\section*{The Donsker--Varadhan rate function and the cost of confinement}

\subsection*{1. Premises}

Let $X_t$ be a continuous-time Markov process on a finite set of states. It jumps from $x$ to $y\neq x$ at a time-independent rate $k_{xy}\ge 0$; the first index is the state of departure. The process is irreducible: each state can be reached from each other state by jumps of positive rate. Its generator $L$ acts on a function $u$ of the state as
\begin{equation}\label{gen}
(Lu)_x=\sum_{y\neq x}k_{xy}\,(u_y-u_x).
\end{equation}
With $E_x$ the average over paths that start at $x$, this means $E_x[u_{X_{dt}}]=u_x+(Lu)_x\,dt+o(dt)$. Irreducibility gives a unique stationary distribution $q$, with all $q_x>0$. Stationarity says that $\sum_x q_x(Lu)_x=0$ for every $u$.

The \emph{empirical measure} of a path is the fraction of the time $t$ that it spends in each state:
\begin{equation}\label{emp}
\hat p_x(t)=\frac1t\int_0^t\delta_{x,X_s}\,ds .
\end{equation}
By the ergodic theorem $\hat p(t)$ tends to $q$. We seek the probability that it lies near another probability vector $p$, in the form
\begin{equation}\label{ldp}
P\bigl(\hat p(t)\approx p\bigr)\asymp e^{-tI(p)} .
\end{equation}
This notation stands for a large deviation principle, which consists of two bounds. For a closed set $C$ of probability vectors, the upper limit of $t^{-1}\ln P(\hat p\in C)$ as $t\to\infty$ is at most $-\inf_C I$. For an open set $O$, the lower limit of $t^{-1}\ln P(\hat p\in O)$ is at least $-\inf_O I$. The \emph{rate function} $I$ has the dimension of an inverse time, and we call $I(p)$ the cost of $p$.

\subsection*{2. The generating function}

Give each state a real number $V_x$, an inverse time, and write $V\cdot p=\sum_xV_xp_x$. The generating function of the empirical measure is
\begin{equation}\label{G}
G_x(t)=E_x\bigl[e^{tV\cdot\hat p(t)}\bigr]
=E_x\Bigl[\exp\int_0^tV_{X_s}\,ds\Bigr].
\end{equation}

\begin{quote}
\textbf{Predict.} Split a path of duration $t+dt$ into its first interval $dt$ and the rest. Which linear equation for $G$ results? Write it down before reading on.
\end{quote}

The first interval contributes the factor $1+V_x\,dt$. By the Markov property the rest contributes $G(t)$, evaluated at the state reached after $dt$, and the average of this is $G_x+(LG)_x\,dt$. Multiplying the two factors and keeping first order in $dt$ gives
\begin{equation}\label{fk}
\frac{dG}{dt}=(L+V)\,G,\qquad G_x(0)=1,
\end{equation}
where $V$ now also denotes the diagonal matrix with entries $V_x$.

The off-diagonal entries of $L+V$ are the rates. Adding a large enough multiple of the identity therefore turns it into a non-negative irreducible matrix. Two things follow. First, $e^{t(L+V)}$ has non-negative entries, so it preserves inequalities between vectors. Second, the Perron--Frobenius theorem applies: the eigenvalue $\lambda(V)$ of largest real part is real and simple, it has an eigenvector $r$ with all $r_x>0$, and no other eigenvalue has a positive eigenvector.

\begin{quote}
\textbf{Predict.} How fast does $G_x(t)$ grow, and does the growth rate depend on the starting state?
\end{quote}

Since $r$ is positive and has finitely many components, there are positive constants with $c_1r_x\le 1\le c_2r_x$ for all $x$. Applying $e^{t(L+V)}$ to this inequality gives
\begin{equation}\label{sandwich}
c_1r_x\,e^{\lambda(V)t}\le G_x(t)\le c_2r_x\,e^{\lambda(V)t}.
\end{equation}
Take the logarithm and divide by $t$. The prefactors drop out, and for each starting state
\begin{equation}\label{scgf}
\lim_{t\to\infty}\frac1t\ln G_x(t)=\lambda(V).
\end{equation}

\subsection*{3. From the eigenvalue to the rate function}

\begin{quote}
\textbf{Predict.} In the average \eqref{G}, paths with $\hat p\approx p$ carry the weight $e^{tV\cdot p}$ and the probability \eqref{ldp}. Which transformation should connect $\lambda$ and $I$?
\end{quote}

The product of weight and probability has the exponent $t\,[V\cdot p-I(p)]$, and the largest exponent dominates at long times. This points to a Legendre transformation, which the G\"artner--Ellis theorem justifies. The theorem states that if the limit \eqref{scgf} exists, is finite and is differentiable for all $V$, then the large deviation principle holds with
\begin{equation}\label{legendre}
I(p)=\sup_V\,\bigl[V\cdot p-\lambda(V)\bigr].
\end{equation}
Existence and finiteness were shown above. Differentiability holds because a simple eigenvalue is a differentiable function of the entries of its matrix.

Equation \eqref{legendre} asks for an eigenvalue at every $V$. We can remove this task by choosing the eigenvector first.

\begin{quote}
\textbf{Predict.} Pick a positive function $u$. For which $V$ is $u$ an eigenvector of $L+V$ with eigenvalue zero? What is $\lambda(V)$ then?
\end{quote}

The condition $(Lu)_x+V_xu_x=0$ fixes $V_x=-(Lu)_x/u_x$. Because $u$ is positive, its eigenvalue is the Perron--Frobenius one, so $\lambda(V)=0$. For this $V$ the bracket in \eqref{legendre} equals $-\sum_xp_x(Lu)_x/u_x$.

Conversely, start from an arbitrary $V$ and its positive eigenvector $r$. Dividing the eigenvalue equation by $r_x$ gives $V_x-\lambda(V)=-(Lr)_x/r_x$. Multiply by $p_x$, sum, and use $\sum_xp_x=1$:
\begin{equation}\label{swap}
V\cdot p-\lambda(V)=-\sum_xp_x\frac{(Lr)_x}{r_x}.
\end{equation}
Thus the bracket, as $V$ varies, and the sum $-\sum_xp_x(Lu)_x/u_x$, as $u>0$ varies, run through the same set of values. Their suprema agree, which is the \emph{Donsker--Varadhan formula}:
\begin{equation}\label{dv}
\boxed{\,I(p)=-\inf_{u>0}\sum_xp_x\frac{(Lu)_x}{u_x}\,}
\end{equation}
Its premises are a finite state space, constant rates and irreducibility. Detailed balance has not been used. Inserting \eqref{gen} gives the equivalent form
\begin{equation}\label{dvrates}
I(p)=\sup_{u>0}\sum_x\sum_{y\neq x}p_xk_{xy}\Bigl(1-\frac{u_y}{u_x}\Bigr).
\end{equation}

\begin{quote}
\textbf{Predict.} Show from \eqref{dvrates} that no distribution has a negative cost and that the stationary one costs nothing.
\end{quote}

A constant $u$ makes the sum vanish, so $I(p)\ge0$. For $p=q$, use $1-z\le-\ln z$ with $z=u_y/u_x$. The sum is then at most $-\sum_xq_x(L\ln u)_x$, which is zero by stationarity. Hence $I(q)=0$.

\subsection*{4. Detailed balance and the Dirichlet form}

Number the states, and group the terms of \eqref{dvrates} into pairs $x<y$. For one pair put $a=p_xk_{xy}$, $b=p_yk_{yx}$ and $z=u_y/u_x$. Its contribution is
\begin{equation}\label{pair}
a(1-z)+b\Bigl(1-\frac1z\Bigr)
=\bigl(\sqrt a-\sqrt b\bigr)^2-\Bigl(\sqrt{az}-\sqrt{b/z}\Bigr)^2 ,
\end{equation}
as you can check by expanding the squares: the cross terms $2\sqrt{ab}$ cancel. The pair therefore contributes at most $(\sqrt a-\sqrt b)^2$. For positive $a$ and $b$ it reaches this value at $z=\sqrt{b/a}$.

\begin{quote}
\textbf{Predict.} Can one function $u$ give all pairs their best ratio at once? Think of a closed loop of states.
\end{quote}

Around a loop the ratios $u_y/u_x$ multiply to one. In the product of the best ratios $\sqrt{p_yk_{yx}/(p_xk_{xy})}$ the factors $p$ cancel, so the rates must have equal products in the two directions around the loop. We secure this by a new premise, \emph{detailed balance}:
\begin{equation}\label{db}
q_xk_{xy}=q_yk_{yx}\quad\text{for all pairs.}
\end{equation}
Then $k_{yx}/k_{xy}=q_x/q_y$ for each connected pair, and the best ratio is $\phi_y/\phi_x$, where
\begin{equation}\label{phi}
\phi_x=\sqrt{p_x/q_x}.
\end{equation}
If all $p_x$ are positive, the choice $u=\phi$ removes the last square in \eqref{pair} for all pairs together. If some $p_x$ vanish, take $u_x=\sqrt{(p_x+\epsilon)/q_x}$. For a pair containing an empty state, both $az$ and $b/z$ then tend to zero as $\epsilon\to0$, so the last square again disappears. In both cases
\begin{equation}\label{dirichlet}
\boxed{\,I(p)=\sum_{x<y}\Bigl(\sqrt{p_xk_{xy}}-\sqrt{p_yk_{yx}}\Bigr)^2
=\sum_{x<y}q_xk_{xy}\,(\phi_y-\phi_x)^2\,}
\end{equation}
Each pair is counted once. The second expression follows from $p_x=q_x\phi_x^2$ and \eqref{db}; it is called the \emph{Dirichlet form} of $\phi$.

Without detailed balance, \eqref{pair} still makes the first sum in \eqref{dirichlet} an upper bound on $I$, but equality can fail. Take three states on a ring, with rate $k_+$ clockwise and a different rate $k_-$ anticlockwise. The uniform distribution is stationary and so costs nothing, whereas the sum equals $(\sqrt{k_+}-\sqrt{k_-})^2>0$.

\subsection*{5. The cost of confinement}

Keep detailed balance. Let $A$ be a proper subset of the states, any two of which are joined by allowed jumps within $A$. A path that stays in $A$ has an empirical measure that vanishes outside $A$.

\begin{quote}
\textbf{Predict.} The cost \eqref{dirichlet} is quadratic in $\phi$, and so is the normalisation of $p$. What kind of problem is the search for the cheapest $p$ that vanishes outside $A$?
\end{quote}

It is an eigenvalue problem. Define $\langle f,g\rangle=\sum_xq_xf_xg_x$. Collecting the two terms of each pair and using \eqref{db} gives
\begin{equation}\label{sym}
-\langle f,Lg\rangle=\sum_{x<y}q_xk_{xy}\,(f_y-f_x)(g_y-g_x).
\end{equation}
The right side is symmetric in $f$ and $g$, so $L$ is self-adjoint in this inner product. Moreover $I(p)=-\langle\phi,L\phi\rangle$, and normalisation reads $\langle\phi,\phi\rangle=1$.

Let $L_A$ be the matrix $L$ with the rows and columns of the states outside $A$ deleted. Its diagonal still contains the full escape rates, including those of jumps out of $A$. When $\phi$ obeys the \emph{Dirichlet condition} $\phi=0$ outside $A$, we may replace $L$ by $L_A$. The Rayleigh--Ritz principle then gives
\begin{equation}\label{ritz}
\min_{p=0\ \mathrm{outside}\ A}I(p)
=\min_{\langle\phi,\phi\rangle=1}\langle\phi,-L_A\phi\rangle=\Lambda_A ,
\end{equation}
where $\Lambda_A$ is the lowest eigenvalue of $-L_A$, the lowest Dirichlet eigenvalue. The principle allows $\phi$ of either sign, while \eqref{phi} requires $\phi\ge0$. The two minima agree because the Perron--Frobenius theorem, applied to $L_A$, makes the lowest eigenvector $\phi^*$ positive on $A$. The cheapest distribution is $p^*_x=q_x(\phi^*_x)^2$.

\begin{quote}
\textbf{Predict.} Does \eqref{ritz}, together with the large deviation principle, prove that the probability of staying in $A$ decays at the rate $\Lambda_A$?
\end{quote}

It proves one of the two bounds. The distributions that vanish outside $A$ form a closed set with no interior, so the bound for open sets gives nothing here. To complete the proof, let $S_x(t)$ be the probability that a path starting at $x$ in $A$ has not left $A$ by time $t$. Split off the first interval $dt$ as in Section 2. A jump out of $A$ now contributes zero, so
\begin{equation}\label{surv}
\frac{dS}{dt}=L_AS,\qquad S_x(0)=1 .
\end{equation}
The argument that led to \eqref{sandwich} applies with $\phi^*$ in place of $r$, and yields
\begin{equation}\label{decay}
-\lim_{t\to\infty}\frac1t\ln S_x(t)=\Lambda_A .
\end{equation}
The decay rate of the survival probability equals the cost of the cheapest confined distribution.

\subsection*{6. Diffusion between reflecting walls}

Now let $X_t$ be the position of an overdamped particle on $0\le x\le w$, with reflecting walls, a constant diffusion coefficient $D$ and a smooth potential $U$, at temperature $T$. With $W_t$ a standard Wiener process and the mobility $D/k_BT$ given by the Einstein relation,
\begin{equation}\label{langevin}
dX_t=-\frac{D}{k_BT}\,U'(X_t)\,dt+\sqrt{2D}\,dW_t .
\end{equation}
The stationary density is $q(x)\propto e^{-U(x)/k_BT}$. The generator acts on functions with $u'(0)=u'(w)=0$ as
\begin{equation}\label{gendiff}
Lu=Du''-\frac{D}{k_BT}\,U'u'=\frac Dq\,(qu')' .
\end{equation}

Each step of Sections 2 and 3 has a counterpart here. For continuous $V(x)$, the Feynman--Kac formula gives \eqref{fk}. Sturm--Liouville theory gives a simple largest eigenvalue, differentiable along any direction in $V$, whose eigenfunction is the one positive eigenfunction up to a factor. Under these conditions the G\"artner--Ellis theorem holds for probability measures on a bounded closed interval, with open and closed sets defined by weak convergence. Hence, for a probability density $\rho$,
\begin{equation}\label{dvdiff}
I(\rho)=-\inf_{u>0}\int_0^w\rho\,\frac{Lu}{u}\,dx ,
\end{equation}
where $u$ is twice continuously differentiable and has zero slope at the walls. We take $\phi=\sqrt{\rho/q}$ to be continuous and piecewise continuously differentiable.

\begin{quote}
\textbf{Predict.} Integrate by parts and put $g=u'/u$. Which square takes the place of the last term in \eqref{pair}?
\end{quote}

The boundary term vanishes because $u'$ does, and therefore
\begin{equation}\label{square}
\begin{aligned}
-\int_0^w\rho\,\frac{Lu}{u}\,dx
&=D\int_0^w qu'\Bigl(\frac{\phi^2}{u}\Bigr)'dx
=D\int_0^w q\,(2\phi\phi'g-\phi^2g^2)\,dx\\
&=D\int_0^w q\,\phi'^2\,dx-D\int_0^w q\,(\phi'-\phi g)^2\,dx .
\end{aligned}
\end{equation}
The last integral can be made as small as we please. The choice $g=\phi'/(\phi+\epsilon)$ turns its integrand into $q\phi'^2\epsilon^2/(\phi+\epsilon)^2$. This is bounded by $q\phi'^2$ and tends to zero almost everywhere as $\epsilon\to0$, so the integral tends to zero by dominated convergence. Smoothing $g$ and bringing it to zero in thin layers at the walls changes the integral by an arbitrarily small amount, and makes $u=\exp\int g\,dx$ admissible. Thus
\begin{equation}\label{ratediff}
\boxed{\,I(\rho)=D\int_0^w q\,\Bigl(\frac{d}{dx}\sqrt{\frac{\rho}{q}}\Bigr)^2dx\,}
\end{equation}

Now confine the density to $0\le x<\ell$, with $\ell<w$.

\begin{quote}
\textbf{Predict.} Must the cheapest $\phi$ vanish at both ends of this interval?
\end{quote}

At the open end, continuity forces $\phi(\ell)=0$. At the wall there is no such constraint, since $\phi$ has no values beyond the wall to match. Vary $I$ with a Lagrange multiplier $\Lambda$ for the normalisation, and integrate by parts:
\begin{equation}\label{vary}
\delta\Bigl[I-\Lambda\int_0^\ell q\phi^2dx\Bigr]
=-2Dq(0)\,\phi'(0)\,\delta\phi(0)-2\int_0^\ell q\,(L\phi+\Lambda\phi)\,\delta\phi\,dx .
\end{equation}
Both the interior variation and $\delta\phi(0)$ are free, so
\begin{equation}\label{bvp}
-L\phi=\Lambda\phi,\qquad\phi'(0)=0,\qquad\phi(\ell)=0 .
\end{equation}
Multiplying by $q\phi$ and integrating gives $I=\Lambda$, and by the Rayleigh--Ritz principle the minimum is the lowest eigenvalue. The Dirichlet condition belongs to an end through which the particle could leave; a reflecting wall keeps its condition of zero slope. The survival probability obeys the backward equation $\partial_tS=LS$ with these same two boundary conditions, so this eigenvalue is again its decay rate.

\subsection*{7. A colloid in one half of a slit}

Let $x$ be the coordinate of a colloid's centre across a slit, and let $w$ be the width accessible to the centre. Take $U=0$ and $\ell=w/2$. Then $q=1/w$, and \eqref{ratediff} becomes $I=D\int(d\sqrt\rho/dx)^2dx$.

\begin{quote}
\textbf{Predict.} The unconstrained density is flat. Is the cheapest confined density flat within its half?
\end{quote}

Try a profile in which $\sqrt\rho$ has a constant value $B$ and then falls linearly to zero over the last stretch $\Delta$ before $\ell$. Normalisation requires $B^2(\ell-\Delta+\Delta/3)=1$. The slope has magnitude $B/\Delta$ on a length $\Delta$, so
\begin{equation}\label{ramp}
I_{\mathrm{ramp}}=\frac{DB^2}{\Delta}=\frac{D}{\Delta\,(\ell-2\Delta/3)} .
\end{equation}
The cost diverges as the edge sharpens, $\Delta\to0$. For $\Delta=\ell$ it is $12D/w^2$.

The cheapest profile follows from \eqref{bvp}, which now reads $-D\phi''=\Lambda\phi$. Zero slope at the wall selects cosines, and the zero at $w/2$ selects $\cos[(2n+1)\pi x/w]$ with $n=0,1,2,\dots$ The eigenvalues are $(2n+1)^2\pi^2D/w^2$. The lowest one and its normalised density are
\begin{equation}\label{half}
\Lambda_0=\frac{\pi^2D}{w^2},\qquad
\rho^*(x)=\frac4w\cos^2\frac{\pi x}{w}\quad\text{for }0\le x\le\frac w2 .
\end{equation}
At the wall $\rho^*$ is twice the flat value $2/w$, and at the midplane it vanishes quadratically.

The same modes give the survival probability at finite times. The initial condition $S=1$ has the expansion coefficients $4(-1)^n/[(2n+1)\pi]$. For a starting point distributed uniformly over the half, mode $n$ has the average $2(-1)^n/[(2n+1)\pi]$. Multiplying these and attaching the decay factors gives
\begin{equation}\label{series}
\bar S(t)=\sum_{n=0}^\infty\frac{8}{\pi^2(2n+1)^2}\,e^{-(2n+1)^2\Lambda_0t}.
\end{equation}
The weights are positive and sum to one. Hence $\bar S$ lies between its first term and $e^{-\Lambda_0t}$, that is,
\begin{equation}\label{bounds}
\Lambda_0\le-\frac{\ln\bar S(t)}{t}\le\Lambda_0+\frac1t\ln\frac{\pi^2}{8}.
\end{equation}

For the numbers, take a slit with walls $H$ = 2~$\mu$m apart, filled with water at $T$ = 300~K. We model the colloid as a hard sphere of assumed radius $R$ = 0.1~$\mu$m, and the water as a fluid of assumed viscosity $\eta$ = 0.001~Pa\,s. We also assume that $D$ has the Stokes--Einstein value at every position,
\begin{equation}\label{stokes}
D=\frac{k_BT}{6\pi\eta R}.
\end{equation}
The results below are those of this model. The centre can move over $w=H-2R$ = 1.80~$\mu$m, and $D$ = 2.20~$\mu$m$^2$/s.

\begin{quote}
\textbf{Predict.} Estimate the cost of staying in one chosen half, and the chance of doing so for $t$ = 1~s.
\end{quote}

Equation \eqref{half} gives $\Lambda_0$ = 6.69~s$^{-1}$. The linear profile with $\Delta=\ell$ has the higher cost 8.14~s$^{-1}$, as the minimum principle requires. At long times the survival probability falls by a factor of ten in each interval $(\ln10)/\Lambda_0$ = 0.344~s.

Summing \eqref{series} at $t$ = 1~s gives $\bar S$ = 0.100 percent. The corresponding finite-time rate $-t^{-1}\ln\bar S$ is 6.90~s$^{-1}$, which coincides with the upper bound in \eqref{bounds} to the figures shown. Its excess over $\Lambda_0$, here 0.210~s$^{-1}$, is bounded by a constant divided by $t$. As the observation lengthens, the rate therefore tends to the Donsker--Varadhan cost $I(\rho^*)$ = 6.69~s$^{-1}$.

The finite-time rate $-t^{-1}\ln\bar S$ is plotted against the observation time for $w$ = 1.80~$\mu$m and $D$ = 2.20~$\mu$m$^2$/s, together with the two bounds in \eqref{bounds}. At short times the higher modes of \eqref{series} still contribute and keep the rate below the upper bound. By $t=1/\Lambda_0$ = 0.149~s they have died out, and the rate follows that bound down towards the cost $\Lambda_0$.

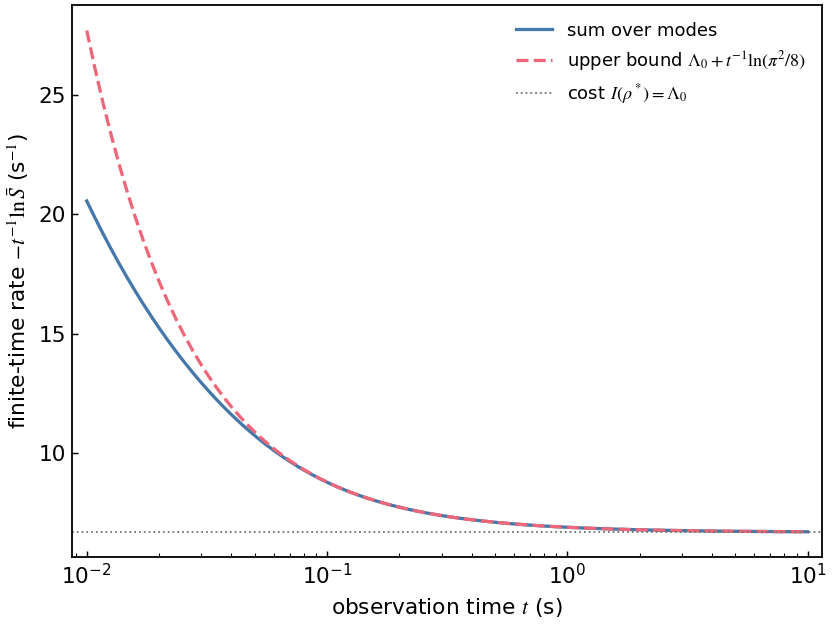

